# Symmetry-blocked stability conditions for Hartree–Fock solutions

A converged self-consistent field calculation gives a determinant at which the energy is stationary. To decide whether it is a local minimum, we expand the energy to second order in orbital rotations and split the resulting matrix by spin and by spatial symmetry. We then derive which symmetry survives along an unstable direction and which zero eigenvalues a broken solution must have, and apply the results to a model of C₂.

## 1. Premises and conventions

1. The nuclei are clamped. The Hamiltonian $\hat H$ is nonrelativistic, with no spin–orbit term and no magnetic field. It commutes with the point group $G$ and with spin rotations, which together form $\mathcal G=G\times SU(2)$.
2. The one-electron basis is finite, real and orthonormal, and $G$ maps its span onto itself. The irreducible representations (irreps) of $G$ can be written with real matrices.
3. The reference $\Phi_0$ is a closed-shell restricted Hartree–Fock (RHF) solution with real orbitals, and $G$ maps its occupied space onto itself.

Spatial orbitals are labelled $i,j$ (occupied), $a,b$ (virtual, meaning empty) and $p,q,r,s$ (any). Spin orbitals are labelled $m,n$ (occupied) and $e,f$ (virtual). Angular momenta are in units of $\hbar$. With $v$ the Coulomb repulsion, the two-electron integrals are

$$(pq|rs)=\iint \phi_p(1)\phi_q(1)\,v(r_{12})\,\phi_r(2)\phi_s(2)\,d^3r_1\,d^3r_2 .$$

For spin orbitals, each of the two pairs also carries its spin overlap.

Write the one-electron density matrix $P$ of a determinant as $2\times2$ spin blocks $P_{pq}$, and let $\operatorname{tr}$ be the trace over spin. With $h$ the one-electron Hamiltonian, the energy is

$$E=\sum_{pq}h_{pq}\operatorname{tr}P_{qp}+\frac12\sum_{pqrs}(pq|rs)\left[\operatorname{tr}P_{qp}\operatorname{tr}P_{sr}-\operatorname{tr}(P_{qr}P_{sp})\right].\tag{1}$$

The two terms in brackets are the Hartree and exchange terms. The Fock matrix $F$ is the derivative of $E$ with respect to $P$. Canonical orbitals diagonalise it, with eigenvalues $\varepsilon$.

## 2. The energy to second order

This section holds for any determinant $\Phi$ whose spin orbitals have real coefficients. By Thouless's theorem, every nearby determinant is, up to a phase,

$$|\Phi(\kappa)\rangle=\exp(\hat Z-\hat Z^\dagger)|\Phi\rangle,\qquad \hat Z=\sum_{em}\kappa_{em}\,c_e^\dagger c_m ,$$

where $c^\dagger$ and $c$ create and remove electrons and the amplitudes $\kappa_{em}$ are complex. The exponential is unitary, so the state stays normalised. Since $\hat Z^\dagger|\Phi\rangle=0$ and $\hat Z^\dagger\hat Z|\Phi\rangle=\lVert\kappa\rVert^2|\Phi\rangle$,

$$|\Phi(\kappa)\rangle=\left(1-\tfrac12\lVert\kappa\rVert^2+\hat Z+\tfrac12\hat Z^2\right)|\Phi\rangle+O(\kappa^3).$$

The first-order energy is $2\operatorname{Re}\sum F_{me}\kappa_{em}$, so stationarity means $F_{me}=0$. At a stationary point of energy $E_\Phi$, the second-order terms are

$$E_2=\langle\hat Z^\dagger(\hat H-E_\Phi)\hat Z\rangle+\operatorname{Re}\langle\hat H\hat Z^2\rangle=\kappa^\dagger A\kappa+\operatorname{Re}\left(\kappa^{\mathsf T}B\kappa\right).\tag{2}$$

Here $A$ couples two single excitations and $B$ couples $\Phi$ to a double excitation. In canonical orbitals the Slater–Condon rules give

$$\begin{aligned}A_{em,fn}&=(\varepsilon_e-\varepsilon_m)\delta_{ef}\delta_{mn}+(em|nf)-(ef|nm),\\ B_{em,fn}&=(me|nf)-(mf|ne).\end{aligned}\tag{3}$$

Both matrices are real and symmetric. Inserting $\kappa=\kappa'+\mathrm i\kappa''$ with real $\kappa'$ and $\kappa''$ therefore leaves no cross term:

$$E_2=\kappa'^{\mathsf T}(A+B)\kappa'+\kappa''^{\mathsf T}(A-B)\kappa''.\tag{4}$$

The orbital Hessian is twice the block-diagonal matrix formed from $A+B$ and $A-B$. We call the eigenvalues $\lambda$ of these two matrices the **roots**. Along an eigenvector, $E_2=\lambda\lVert\kappa\rVert^2$. If all roots are positive, $\Phi$ is a strict local minimum. If one is negative, it is not a minimum. A zero root leaves its direction undecided at this order.

## 3. Splitting by spin

Now take $\Phi=\Phi_0$, with energy $E_0$ and orbital energy gaps $d_{ia}=\varepsilon_a-\varepsilon_i$. The four amplitudes of a spatial pair $i\to a$ form a $2\times2$ matrix $k_{ia}$, whose row is the virtual spin and whose column is the occupied spin. The spin overlaps in Eq. (3) turn the spin sums of Eq. (2) into traces:

$$\begin{aligned}E_2={}&\sum_{ia}d_{ia}\operatorname{tr}(k_{ia}^\dagger k_{ia})+\sum_{ia,jb}\left[(ia|jb)\operatorname{tr}k_{ia}^\dagger\operatorname{tr}k_{jb}-(ij|ab)\operatorname{tr}(k_{ia}^\dagger k_{jb})\right]\\&+\operatorname{Re}\sum_{ia,jb}\left[(ia|jb)\operatorname{tr}k_{ia}\operatorname{tr}k_{jb}-(ib|ja)\operatorname{tr}(k_{ia}k_{jb})\right].\end{aligned}$$

Expand each $k_{ia}$ in the unit matrix $\tau_0$ and the Pauli matrices $\tau_1,\tau_2,\tau_3$, with real coefficients:

$$k_{ia}=\sum_{\nu=0}^{3}\left(X^\nu_{ia}+\mathrm iY^\nu_{ia}\right)\tau_\nu .$$

A spin rotation leaves the $\nu=0$ component unchanged (singlet) and rotates the other three as a vector (triplet). Because $\operatorname{tr}(\tau_\mu\tau_\nu)=2\delta_{\mu\nu}$, different components do not couple. Because the Pauli matrices are traceless, $(ia|jb)$ drops out of the triplet. Taking out a common factor 2 and writing $d$ for $d_{ia}\delta_{ij}\delta_{ab}$, we read off

$$\begin{aligned}A^S&=d+2(ia|jb)-(ij|ab),&B^S&=2(ia|jb)-(ib|ja),\\A^T&=d-(ij|ab),&B^T&=-(ib|ja).\end{aligned}$$

The coefficients $X$ see the sums and the coefficients $Y$ see the differences. The singlet and triplet differences coincide, which leaves three matrices:

$$\boxed{\begin{aligned}M^S&=A^S+B^S=d+4(ia|jb)-(ib|ja)-(ij|ab),\\M^T&=A^T+B^T=d-(ib|ja)-(ij|ab),\\M^I&=A^S-B^S=A^T-B^T=d+(ib|ja)-(ij|ab).\end{aligned}}\tag{5}$$

In terms of them,

$$E_2=2\left[X^{0\,\mathsf T}M^SX^0+\sum_{\nu=1}^3X^{\nu\,\mathsf T}M^TX^\nu+\sum_{\nu=0}^3Y^{\nu\,\mathsf T}M^IY^\nu\right].\tag{6}$$

A negative root of $M^S$ leads downhill to another real closed-shell determinant. A negative root of $M^T$, followed along $X^3$, rotates the up-spin and down-spin orbitals in opposite senses and leads to an unrestricted determinant. A negative root of $M^I$, followed along $Y^0$, leads to complex closed-shell orbitals.

The difference $M^S-M^T=4(ia|jb)$ is positive semidefinite, since its quadratic form is four times the Coulomb integral of the density $\sum X_{ia}\phi_i\phi_a$ with itself. The lowest triplet root therefore lies at or below the lowest singlet root.

## 4. Splitting by irreps

By premise 3, an operation $g$ of $G$ transforms the occupied orbitals among themselves with an orthogonal matrix $D_{\rm occ}(g)$, and the virtual orbitals with $D_{\rm virt}(g)$. The pairs $ia$ then transform with the product $D=D_{\rm occ}\otimes D_{\rm virt}$.

The operation leaves the energy unchanged and does not mix the components $X^\nu$, $Y^\nu$. Each matrix $M$ of Eq. (5) thus obeys $D^{\mathsf T}MD=M$, and so commutes with $D$. By Schur's lemma, in a symmetry-adapted basis of pairs,

$$M=\bigoplus_\Gamma M_\Gamma\otimes\mathbb 1_{\dim\Gamma},\qquad N_\Gamma=\left\langle\chi_\Gamma(g)\,\chi_{\rm occ}(g)\,\chi_{\rm virt}(g)\right\rangle_G .\tag{7}$$

The size $N_\Gamma$ of the block $M_\Gamma$ follows from the orthogonality of the characters $\chi$. The brackets denote the group average, which is an integral for a continuous group.

**The stability conditions are that every block $M^S_\Gamma$, $M^T_\Gamma$ and $M^I_\Gamma$ has no negative root.** They are necessary for a local minimum, and they are sufficient when all roots are positive. By Eqs. (6) and (7), a root of these blocks occurs $\dim\Gamma$, $3\dim\Gamma$ and $4\dim\Gamma$ times, respectively.

For example, take the pairs $\pi_u\to\pi_g$ in $D_{\infty h}$. Their character is $4\cos^2\varphi=1+1+2\cos2\varphi$ for a rotation by $\varphi$ about the axis, and zero for a mirror plane containing the axis. They are odd under inversion, so

$$\Pi_u\otimes\Pi_g=\Sigma_u^+\oplus\Sigma_u^-\oplus\Delta_u .$$

Each $4\times4$ matrix reduces to three numbers, one for each irrep.

## 5. The subgroup selected by a negative root

Let $w$ be an eigenvector with a negative root, and define its isotropy subgroup

$$\mathcal H_w=\{g\in\mathcal G:\ gw=w\}.$$

The reference is invariant, so $g$ maps $\Phi(\kappa)$ to $\Phi(g\kappa)$ up to a phase. Every determinant on the line $\kappa=\theta w$ is therefore invariant under $\mathcal H_w$, and for small nonzero $\theta$ its energy is below $E_0$.

A stationary solution with this symmetry exists, as three steps show.

1. In a finite basis, the determinants invariant under $\mathcal H_w$ form a compact set. The energy attains a minimum on it at some $\Phi_*$, which lies below $E_0$ because the set contains the line.
2. Both the energy and $\Phi_*$ are invariant under $\mathcal H_w$, so the full gradient at $\Phi_*$ is an invariant vector.
3. If that vector were nonzero, a step against it would lower the energy without leaving the set. Hence it vanishes.

**A negative root thus guarantees a lower stationary solution whose symmetry group contains $\mathcal H_w$.** Its stability against rotations that leave the set requires a new test with its own Hessian.

The irrep of the root determines $\mathcal H_w$ as follows.

- **Singlet, one-dimensional irrep.** Each operation multiplies $w$ by its character, $+1$ or $-1$. Those with character $+1$ survive, together with all spin rotations. A totally symmetric root breaks no operation of $\mathcal G$.
- **Triplet, one-dimensional irrep.** Take $w$ along one spin axis. Spin rotations about that axis survive, as do operations with character $+1$. Operations with character $-1$ survive in combination with a spin rotation that reverses the axis.
- **Degenerate irrep.** Directions in the eigenspace share the same $E_2$ but can have different isotropy subgroups. The root then fixes a list of candidates, and higher orders in $\theta$ rank their energies.

## 6. Zero modes of the broken solution

Use real coordinates $z$, the real and imaginary parts of $\kappa$, centred on a stationary determinant $\Phi_*$. Let $\hat Q$ be a Hermitian generator of $\mathcal G$, such as a spin component. The transformation $\exp(-\mathrm i\eta\hat Q)$ moves each point with a velocity $\xi(z)=dz/d\eta$ and leaves its energy unchanged:

$$\sum_\alpha\xi_\alpha(z)\,\frac{\partial E}{\partial z_\alpha}=0\quad\text{for all }z.$$

Differentiate with respect to $z_\beta$ and set $z=0$. The term containing $\partial\xi_\alpha/\partial z_\beta$ multiplies the gradient, which vanishes there. What remains is

$$\sum_\alpha\left.\frac{\partial^2E}{\partial z_\beta\,\partial z_\alpha}\right|_{0}\xi_\alpha(0)=0.\tag{8}$$

The vector $\xi(0)$ has amplitudes $\kappa_{em}=-\mathrm iQ_{em}$. It is nonzero when $\hat Q$ couples occupied to virtual orbitals, which is what it means for the generator to be **broken**. Each broken generator therefore gives a zero root.

The map from $\hat Q$ to $\xi(0)$ is linear, and its kernel consists of the generators of the symmetry group $\mathcal H_*$ of $\Phi_*$. The number of independent zero modes consequently obeys

$$N_0\ \ge\ \dim\mathcal G-\dim\mathcal H_* .\tag{9}$$

For a linear molecule along $z$, the generators are $L_z,S_1,S_2,S_3$, so $\dim\mathcal G=4$.

## 7. Numerical illustration: a model of C₂

### The model

Consider a carbon dimer, taken as an isolated species in a process plasma, with its bond along $z$ and its length fixed near equilibrium. The point group is $D_{\infty h}$. We assume four active electrons in three orbitals: a filled $\pi_u$ pair, $x$ and $y$, and an empty $\sigma_g$ orbital, $\sigma$. Lower orbitals are frozen and absorbed into $h$, and higher ones are omitted.

The bond length enters through the following parameters. All are assumed, so the results belong to the model.

- Gap $d=\varepsilon_\sigma-\varepsilon_x$: 10 eV
- $U_\sigma=(\sigma\sigma|\sigma\sigma)$: 11 eV
- $U_\pi=(xx|xx)=(yy|yy)$: 12 eV
- $J=(\sigma\sigma|xx)=(\sigma\sigma|yy)$: 9.5 eV
- $K_\sigma=(\sigma x|\sigma x)=(\sigma y|\sigma y)$: 1 eV
- $K_\pi=(xy|xy)$: 0.5 eV

Invariance of $(xx|xx)$ under a rotation by $\pi/4$ gives $(xx|yy)=U_\pi-2K_\pi$. Integrals with an odd number of $x$ or $y$ indices vanish by reflection symmetry.

### Roots of the RHF solution

The pairs $x\to\sigma$ and $y\to\sigma$ span $\Pi_u\otimes\Sigma_g^+=\Pi_u$, so each matrix reduces to one number. With $(ia|jb)=(ib|ja)=K_\sigma\delta_{ij}$ and $(ij|ab)=J\delta_{ij}$, Eq. (5) gives all 16 roots:

| Block | Root | Value (eV) | Multiplicity |
|---|---|---|---|
| $M^S$, $\Pi_u$ | $\lambda_S=d+3K_\sigma-J$ | 3.50 | 2 |
| $M^T$, $\Pi_u$ | $\lambda_T=d-K_\sigma-J$ | −0.500 | 6 |
| $M^I$, $\Pi_u$ | $\lambda_I=d+K_\sigma-J$ | 1.50 | 8 |

The triplet root is negative and the other two are positive. The RHF solution is a saddle point with six downhill directions.

### Following the negative root

The six amplitudes $X^\nu_{p\sigma}$, with $p=x,y$ and $\nu=1,2,3$, form a real $2\times3$ matrix. Spatial operations act on one side of it and spin rotations on the other. By the singular value decomposition, every direction is equivalent to

$$k_{p\sigma}=\theta\,u_p,\qquad u_x=\tau_3\cos\gamma,\qquad u_y=\tau_1\sin\gamma,\qquad 0\le\gamma\le\pi/4 .$$

Since $u_x^2+u_y^2=\tau_0$, the exponential is a plane rotation by $\theta$ between the two $\sigma$ spin orbitals and two combinations of $\pi$ spin orbitals. With $t=\sin^2\theta$ and $p,q\in\{x,y\}$, the density matrix changes by

$$\delta P_{\sigma\sigma}=t\,\tau_0,\qquad \delta P_{p\sigma}=\delta P_{\sigma p}=u_p\sin\theta\cos\theta,\qquad \delta P_{pq}=-t\,u_pu_q .$$

Equation (1) is quadratic in $P$. The energy change is therefore the Fock term, linear in $\delta P$, plus the two-electron term evaluated with $\delta P$. The contributions are:

- Fock term: $2td$.
- $\delta P_{\sigma\sigma}$ with itself: $U_\sigma t^2$.
- $\delta P_{\sigma\sigma}$ with $\delta P_{pp}$: $(-4J+2K_\sigma)t^2$.
- The blocks $\delta P_{p\sigma}$ and $\delta P_{\sigma p}$, which are traceless and act through exchange: $-2(J+K_\sigma)\,t(1-t)$.
- The $\pi$ blocks with themselves, where the terms in $(xy|xy)$ cancel because $\tau_3\tau_1=-\tau_1\tau_3$: $[U_\pi(\cos^4\gamma+\sin^4\gamma)+2(xx|yy)\cos^2\gamma\sin^2\gamma]\,t^2=(U_\pi-K_\pi\sin^22\gamma)\,t^2$.

Their sum is

$$E-E_0=2\lambda_Tt+W(\gamma)\,t^2,\qquad W(\gamma)=U_\sigma+U_\pi-2J+4K_\sigma-K_\pi\sin^22\gamma .\tag{10}$$

The leading term, $2\lambda_T\theta^2$, agrees with Eq. (6). The angle $\gamma$ first enters at order $\theta^4$. For $0<-\lambda_T<W$, as here, minimising over $t$ gives

$$t_*=-\frac{\lambda_T}{W},\qquad E_*-E_0=-\frac{\lambda_T^2}{W}.\tag{11}$$

This energy is stationary in $\gamma$ at $\gamma=0$, a collinear state with one spin axis, and at $\gamma=\pi/4$, a noncollinear state with two. Evaluating the Fock matrix gives $F_{me}=0$ at both points, so both are Hartree–Fock solutions.

Minimising Eq. (10) over $t$ locates the lowest points of the two curves in the figure, which show $E-E_0$ against $\theta$ at $\gamma=0$ and $\gamma=\pi/4$ for the model's $\lambda_T=-0.500$ eV. Both leave the RHF solution with the same downward curvature, set by the triplet root, and separate only at order $\theta^4$. The noncollinear direction has the smaller $W$, 7.5 eV against 8.0 eV, so its minimum is deeper by 2.08 meV.

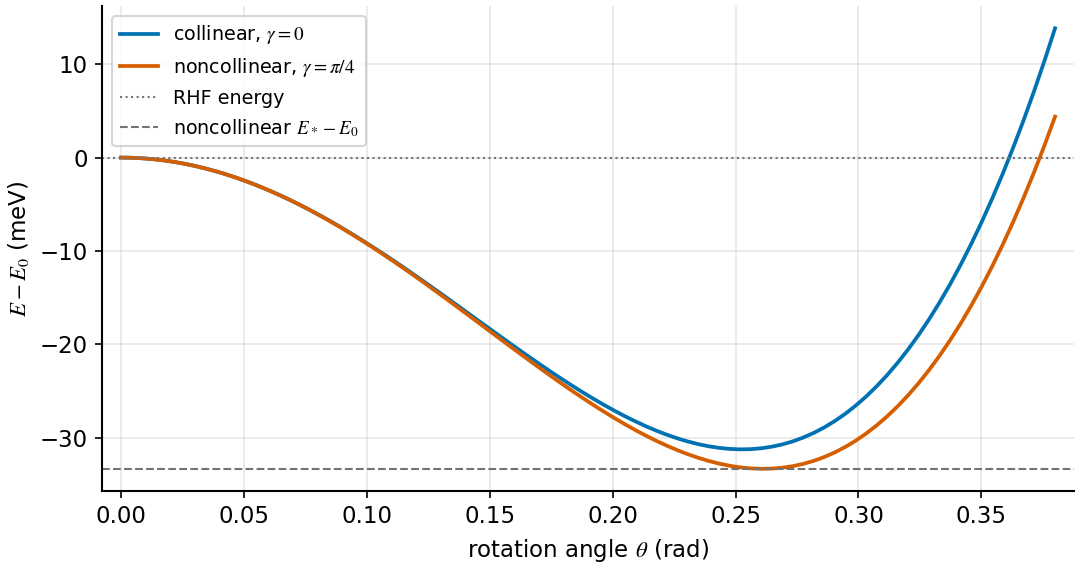

### Symmetry and stability of the two solutions

Because $\delta P_{p\sigma}$ is a nonzero multiple of $u_p$, each solution has the isotropy subgroup of its starting direction. The collinear pattern $x\tau_3$ is unchanged by spin rotations about axis 3. The noncollinear pattern $x\tau_3+y\tau_1$ is unchanged by a rotation about the bond combined with an equal spin rotation about axis 2. Each keeps one of the four generators, so Eq. (9) requires at least three zero modes.

Both solutions have real spin orbitals, so Eqs. (3) and (4) apply to them. Diagonalising $A\pm B$ at each gives the last four rows of the table.

| Quantity | Collinear, $\gamma=0$ | Noncollinear, $\gamma=\pi/4$ |
|---|---|---|
| $W$ (eV) | 8 | 7.50 |
| $t_*$ | 0.0625 | 0.0667 |
| $E_*-E_0$ (meV) | −31.2 | −33.3 |
| Purely spatial subgroup | $C_{2v}$, twofold axis along $x$ | $C_s$, mirror $z\to-z$ |
| Unbroken generator | $S_3$ | $L_z+S_2$ |
| Broken generators | $L_z,\ S_1,\ S_2$ | $L_z-S_2,\ S_1,\ S_3$ |
| Negative roots | 2 | 0 |
| Zero roots | 3 | 3 |
| Positive roots | 11 | 13 |
| Lowest nonzero root (meV) | −62.5 | 66.7 |

The last row also follows from Eq. (10). A small step $\delta\gamma$ is an orbital rotation with $\lVert\kappa\rVert^2=2t_*\,\delta\gamma^2$. It changes the energy by $\mp4K_\pi t_*^2\,\delta\gamma^2$, with the upper sign for the collinear state. The ratio of the two is the root $\mp2K_\pi t_*$.

The single negative $\Pi_u$ triplet root of the model thus leads to two broken solutions with different subgroups. The collinear one is again a saddle point. The noncollinear one lies 2.08 meV below it and is a local minimum up to symmetry operations: its three zero modes are the three broken generators, and all its other roots are positive.